## Elastic isotropy behind the Frank–Read stress

A dislocation segment is pinned at two points a distance $L$ apart in its glide plane and bows out under a uniform resolved shear stress $\tau$. Its Burgers vector has length $b$, and $\beta$ is the angle between line and Burgers vector. The line carries a local energy per length $E$, which depends on its direction and is evaluated with fixed outer and inner cut-off radii $R$ and $r_0$. Lattice friction is left out.

### The bypass stress for a general line energy

The unbowed segment is taken to be of edge character. Let $\varphi$ be the angle between the local tangent and the straight line through the pins, so that $\beta=\pi/2-\varphi$. Primes denote derivatives with respect to $\varphi$. Local equilibrium relates the radius of curvature $\rho$ to the line tension $T$:

$$\tau b=\frac{T}{\rho},\qquad T=E+E''.$$

A piece of arc that turns by $d\varphi$ covers the length $\rho\cos\varphi\,d\varphi$ along the line of the pins. If $E(\varphi)=E(-\varphi)$, the arc is symmetric, and its tangent angle runs between $\varphi_0$ and $-\varphi_0$. Summing over the arc gives

$$\tau bL=\int_{-\varphi_0}^{\varphi_0}(E+E'')\cos\varphi\,d\varphi
=2\left[E(\varphi_0)\sin\varphi_0+E'(\varphi_0)\cos\varphi_0\right].$$

The derivative of the right-hand side with respect to $\varphi_0$ is $2T(\varphi_0)\cos\varphi_0$. With the premise $T>0$ for every line direction, the stress therefore rises until $\varphi_0=\pi/2$ and falls beyond it. At the maximum the side arms are perpendicular to the original segment, hence screws:

$$\tau_c=\frac{2E_{\text{screw}}}{bL}.$$

Above $\tau_c$ no equilibrium arc exists, and the source operates. Isotropy has not been used up to this point.

### Where isotropy enters

Isotropic elasticity, with shear modulus $\mu$ and Poisson ratio $\nu$, supplies the line energy

$$E=\frac{\mu b^2}{4\pi}\,\frac{1-\nu\cos^2\beta}{1-\nu}\,\ln\frac{R}{r_0}.$$

Two differentiations turn it into the de Wit–Koehler line tension

$$T=\frac{\mu b^2}{4\pi}\,\frac{1+\nu-3\nu\sin^2\beta}{1-\nu}\,\ln\frac{R}{r_0},$$

which is positive for $0\le\nu<1/2$. For the screw arms, $\beta=0$, the Poisson ratio cancels from $E$, and

$$\tau_c^{\text{iso}}=\frac{\mu b}{2\pi L}\ln\frac{R}{r_0}.$$

The assumption thus enters the bypass stress through one quantity, the modulus in the energy of a screw.

### The screw energy in a cubic crystal

Now let the crystal be cubic, with elastic constants $C_{11}$, $C_{12}$ and $C_{44}$. Take the glide plane $(111)$ and the Burgers vector along $[1\bar10]$. Reflection in the $(1\bar10)$ plane maps the crystal and the glide plane onto themselves and reverses the Burgers vector. Since $E$ is quadratic in the Burgers vector, $E(\varphi)=E(-\varphi)$ still holds. The formula $\tau_c=2E_{\text{screw}}/(bL)$ therefore survives, again with $T>0$ as a premise.

Choose axes $x\parallel[110]$, $y\parallel[001]$ and $z\parallel[1\bar10]$. The same reflection decouples the displacement $w(x,y)$ along $z$ from the displacements in the $xy$ plane. Inserting the strains of $w$ into the cubic elastic energy density gives

$$u=\tfrac12C'\left(\frac{\partial w}{\partial x}\right)^2+\tfrac12C_{44}\left(\frac{\partial w}{\partial y}\right)^2,\qquad C'=\frac{C_{11}-C_{12}}{2}.$$

The equilibrium condition is $C'\,\partial^2w/\partial x^2+C_{44}\,\partial^2w/\partial y^2=0$. With $p=\sqrt{C'/C_{44}}$, a solution that gains $b$ in one circuit is

$$w=\frac{b}{2\pi}\arctan\frac{py}{x},$$

where the arctangent is continued through the full circuit. Its energy density is

$$u=\frac{b^2}{8\pi^2}\,\frac{p^2C_{44}}{x^2+p^2y^2}.$$

In polar coordinates the radial integral from $r_0$ to $R$ gives $\ln(R/r_0)$. The angular integral is

$$\int_0^{2\pi}\frac{d\theta}{\cos^2\theta+p^2\sin^2\theta}=\frac{2\pi}{p}.$$

Hence

$$E_{\text{screw}}=\frac{Kb^2}{4\pi}\ln\frac{R}{r_0},\qquad K=\sqrt{C'C_{44}},\qquad \frac{\tau_c}{\tau_c^{\text{iso}}}=\frac{K}{\mu}.$$

The ratio is independent of $b$, $L$, $R$ and $r_0$, provided both theories use the same values of them.

### The first correction

A cubic crystal does not define a single $\mu$, so the isotropic reference needs a convention. The Voigt average is

$$\mu_V=\frac{2C'+3C_{44}}{5}.$$

Measure the anisotropy by $\delta=(C_{44}-C')/\mu_V$, which vanishes in an isotropic solid. Then $C_{44}=\mu_V(1+2\delta/5)$ and $C'=\mu_V(1-3\delta/5)$, so that

$$\frac{K}{\mu_V}=\sqrt{\left(1+\tfrac25\delta\right)\left(1-\tfrac35\delta\right)}
=1-\frac{\delta}{10}-\frac{\delta^2}{8}+\dots$$

The first correction to the bypass stress is the relative change $-\delta/10$. To first order, the factors $\sqrt{C_{44}/\mu_V}$ and $\sqrt{C'/\mu_V}$ contribute $+\delta/5$ and $-3\delta/10$, which partly cancel.

The Reuss average, $1/\mu_R=(2/C'+3/C_{44})/5$, differs from $\mu_V$ at second order in $\delta$:

$$\frac{K}{\mu_R}=1-\frac{\delta}{10}+\left(\frac{6}{25}-\frac18\right)\delta^2+\dots$$

The first correction is thus the same for both averages, while the second-order term changes sign.

### A micrometre source in copper

For copper at room temperature, the compiled values listed by D. N. Blaschke are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. They give $C'=$ 23.6 GPa, $K=$ 42.2 GPa and $\delta=$ 0.951.

The first correction lowers the Voigt-based stress by 9.51 %. The second-order term lowers it by a further 11.3 %, more than the first. The expansion cut after its first term therefore misses most of the change, and the closed form $K/\mu_V$ is needed. It gives a total reduction of 23.0 %.

For stresses, take a pin spacing $L=$ 1000 nm, an assumed Burgers vector length $b=$ 0.25 nm, an assumed outer radius $R=$ 1000 nm and an assumed inner radius $r_0=b$. The model source then has these bypass stresses:

| Modulus in the screw energy | Value (GPa) | $\tau_c$ (MPa) |
|---|---|---|
| Voigt average $\mu_V$ | 54.8 | 18.1 |
| Reuss average $\mu_R$ | 40.1 | 13.2 |
| Cubic crystal, $K$ | 42.2 | 13.9 |

Relative to the Reuss-based stress, the cubic result is higher by 5.18 %. The sign of the full correction thus depends on the average it replaces, whereas $K$ itself needs no average.

The full ratios $K/\mu_V$ and $K/\mu_R$ are compared with their common first-order form $1-\delta/10$ as functions of the anisotropy $\delta$. Both start along the straight line, but the Voigt ratio then falls below it, while the Reuss ratio turns upward. At copper's $\delta=$ 0.951 the Reuss ratio has already risen above 1, and the straight line describes neither curve well.

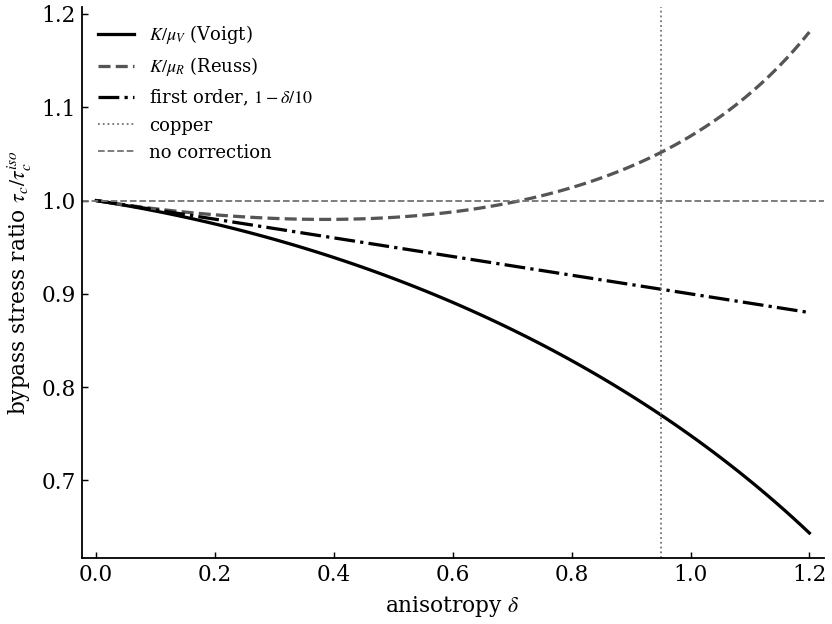

The same factor enters when a pin spacing is inferred from a given bypass stress. At fixed $b$, $R$ and $r_0$, $L$ is proportional to the modulus used, so the Voigt average yields a spacing 1.30 times that obtained with $K$.

These results hold for an initial edge segment with screw side arms, under the premises of a local line energy, fixed cut-offs and positive line tension.